# Steady solute layer and constitutional supercooling in Ge-rich Si-Ge

## Statement

A planar crystal front advances at constant speed $V>0$ into a Ge-rich Si-Ge melt. The coordinate $z$ is measured from the front into the liquid and moves with the front. $C(z)$ is the mole fraction of silicon in the liquid, and $C_0>0$ is its value far from the front. In the steady state

$$C(z)=C_0\left[1+\frac{1-k}{k}\,e^{-Vz/D}\right].$$

The liquid is nowhere constitutionally supercooled if and only if

$$\frac{G}{V}\ \ge\ \frac{\Delta T_0}{D},\qquad \Delta T_0=\frac{m\,C_0\,(k-1)}{k}.$$

A two-function model of the liquid gives both results in closed form.

**Conventions.**

- $D>0$ is the solute diffusivity in the liquid.
- $k>0$ is the partition coefficient: the solid forms with composition $kC(0)$.
- $m$ is the signed liquidus slope, so that $T_L(C)=T_0+mC$ with a constant $T_0$.
- $G$ is the temperature gradient in the liquid, positive when the liquid gets hotter away from the front.
- Liquid at $z$ is constitutionally supercooled if its temperature $T(z)$ lies below $T_L(C(z))$.

**Premises.**

- Solute moves in the liquid by diffusion along $z$ alone, and diffusion in the solid is absent.
- Both phases have the same constant molar density.
- $D$, $k$, $m$ and $G$ are constants.
- The front is at local equilibrium, so $T(0)=T_L(C(0))$.
- $m$ and $k-1$ have the same sign, which makes $\Delta T_0$ positive.

## The two-function model

Let the liquid composition be built from two functions,

$$C(z)=b_0+b_1e^{-qz},\qquad q>0.$$

The unknowns are $b_0$, $b_1$ and $q$. Three conditions fix them.

**Diffusion.** In the frame of the front, $\partial C/\partial t=D\,C''+V\,C'$. Inserting the two functions gives

$$D\,C''+V\,C'=(Dq^2-Vq)\,b_1e^{-qz}.$$

A steady state with $b_1\neq0$ therefore needs $q=V/D$.

**Far field.** As $z\to\infty$, $C\to b_0$, so $b_0=C_0$.

**Solute balance at the front.** The liquid delivers the flux $V\,C(0)+D\,C'(0)$ to the front, and the crystal takes up $V\,kC(0)$. Equating them gives

$$D\,C'(0)+V(1-k)\,C(0)=0.$$

With $q=V/D$ and after division by $V$, this reads $(1-k)b_0-kb_1=0$. The last two conditions form the system

$$\begin{pmatrix}1&0\\1-k&-k\end{pmatrix}\begin{pmatrix}b_0\\b_1\end{pmatrix}=\begin{pmatrix}C_0\\0\end{pmatrix}.$$

Its determinant is $-k\neq0$, so the solution is unique:

$$b_0=C_0,\qquad b_1=\frac{1-k}{k}\,C_0.$$

This is the stated profile. The choice $b_1=0$ would leave $(1-k)C_0=0$ at the front, which the premise $k\neq1$ excludes.

## Proof of the criterion

At the front $C(0)=C_0/k$, so the crystal grows with composition $C_0$. The solidus is $T_S(C)=T_0+mC/k$, and the front temperature is $T_S(C_0)$. Hence

$$T_L(C_0)-T_S(C_0)=mC_0-\frac{mC_0}{k}=\Delta T_0,$$

which identifies $\Delta T_0$ as the freezing range of the alloy at composition $C_0$.

The temperature in the liquid is $T(z)=T_L(C(0))+Gz$. The supercooling $S(z)=T_L(C(z))-T(z)$ is then

$$S(z)=\Delta T_0\left(1-e^{-Vz/D}\right)-Gz.$$

**Sufficiency.** For $s\ge0$,

$$s-(1-e^{-s})=\int_0^s(1-e^{-t})\,dt\ \ge\ 0.$$

With $s=Vz/D$ this gives $S(z)\le(\Delta T_0V/D-G)\,z$. If $G\ge\Delta T_0V/D$, then $S(z)\le0$ for every $z\ge0$.

**Necessity.** $S(0)=0$ and $S'(0)=\Delta T_0V/D-G$. If $G<\Delta T_0V/D$, this slope is positive, and the liquid next to the front is supercooled. $\blacksquare$

## Comparison with the general solution

Now drop the restriction to two functions and let $C$ be any twice differentiable steady profile that tends to $C_0$. Integrating $D\,C''+V\,C'=0$ once gives

$$D\,C'+V\,C=J,$$

with a constant $J$. The solution of this first-order equation is

$$C(z)=\frac{J}{V}+B\,e^{-Vz/D}.$$

The far field sets $J=VC_0$. The balance at the front, $J=VkC(0)$, sets $B=C_0/k-C_0$. Every such profile thus lies in the span of the two functions, with the same coefficients. The model and the general statement agree at every $z$, and so do their thresholds for $G/V$.

## Extent of the supercooled zone

Let $G_c=\Delta T_0V/D$ and $g=G/G_c$, with $0<g<1$. In the variable $s=Vz/D$,

$$S=\Delta T_0\,(1-e^{-s}-gs).$$

This function is concave, and its derivative vanishes at $s=\ln(1/g)$. The largest supercooling is therefore

$$S_{\max}=\Delta T_0\,(1-g+g\ln g).$$

The zone ends where $1-e^{-s}=gs$ with $s>0$. Setting $s=1/g+x$ turns this into $x\,e^x=-e^{-1/g}/g$. The root $x=-1/g$ is the front itself. The other real root is given by the principal branch $W_0$ of the Lambert function, so the zone ends at

$$s_e=\frac1g+W_0\!\left(-\frac{e^{-1/g}}{g}\right).$$

## Numbers for a model alloy

The model melt has a silicon fraction $C_0=$ 0.05 far from the front, which moves at 2 × 10⁻⁴ cm/s. The assumed alloy parameters are $k=$ 5, $m=$ 1000 K per unit mole fraction and $D=$ 10⁻⁴ cm²/s. The results below belong to this model.

Since $k>1$, the crystal takes up silicon preferentially and the liquid at the front is depleted to $C(0)=$ 0.0100. Since $m>0$, this depletion lowers the liquidus temperature there. The other results are:

- decay length $D/V$: 0.500 cm
- freezing range $\Delta T_0$: 40.0 K
- critical gradient $G_c$: 80.0 K/cm

Let the applied gradient be $G=$ 50 K/cm, which is below $G_c$. The table compares it with the critical gradient. A negative $S$ means that the liquid is hotter than its liquidus temperature.

| $z$ (cm) | $C(z)$ | $T_L(C(z))-T(0)$ (K) | $S$ at applied $G$ (K) | $S$ at $G_c$ (K) |
|---|---|---|---|---|
| 0 | 0.0100 | 0 | 0 | 0 |
| 0.250 | 0.0257 | 15.74 | 3.24 | -4.26 |
| 0.500 | 0.0353 | 25.28 | 0.28 | -14.72 |
| 1.00 | 0.0446 | 34.59 | -15.41 | -45.41 |

At the applied gradient $g=$ 0.625. The supercooling peaks at 3.25 K, at a distance of 0.235 cm from the front, and the supercooled zone ends at 0.514 cm.

The liquidus curve lies above the melt temperature for the applied gradient of 50 K/cm all the way from the front to the marked end of the zone. Both temperatures are plotted relative to $T(0)$ against $z$, with $C_0=$ 0.05, $V=$ 2 × 10⁻⁴ cm/s and the assumed alloy parameters held fixed. The line for $G_c$ is tangent to the liquidus curve at the front and lies above it everywhere else, so no supercooled zone remains.

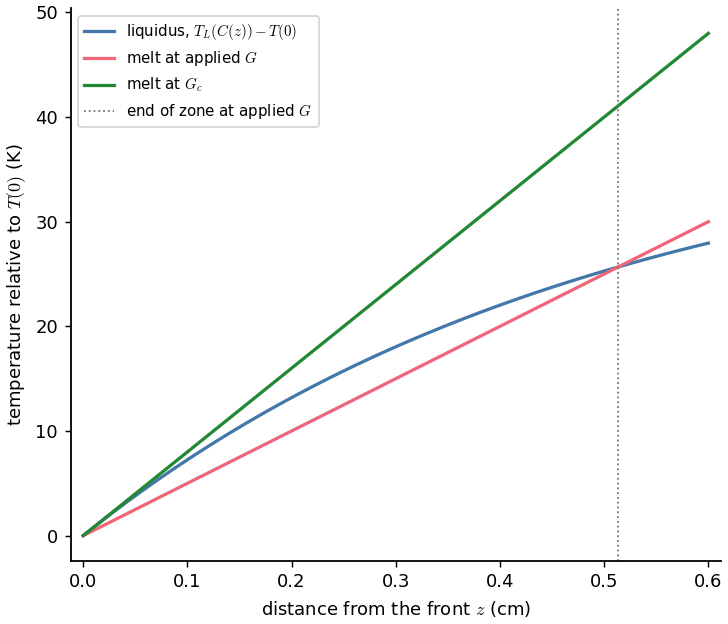

For this melt, changing the gradient alone or the speed alone can remove the zone. At the same speed, the gradient must be raised to at least $G_c$. At the same gradient, the speed must be lowered to at most $GD/\Delta T_0=$ 1.25 × 10⁻⁴ cm/s.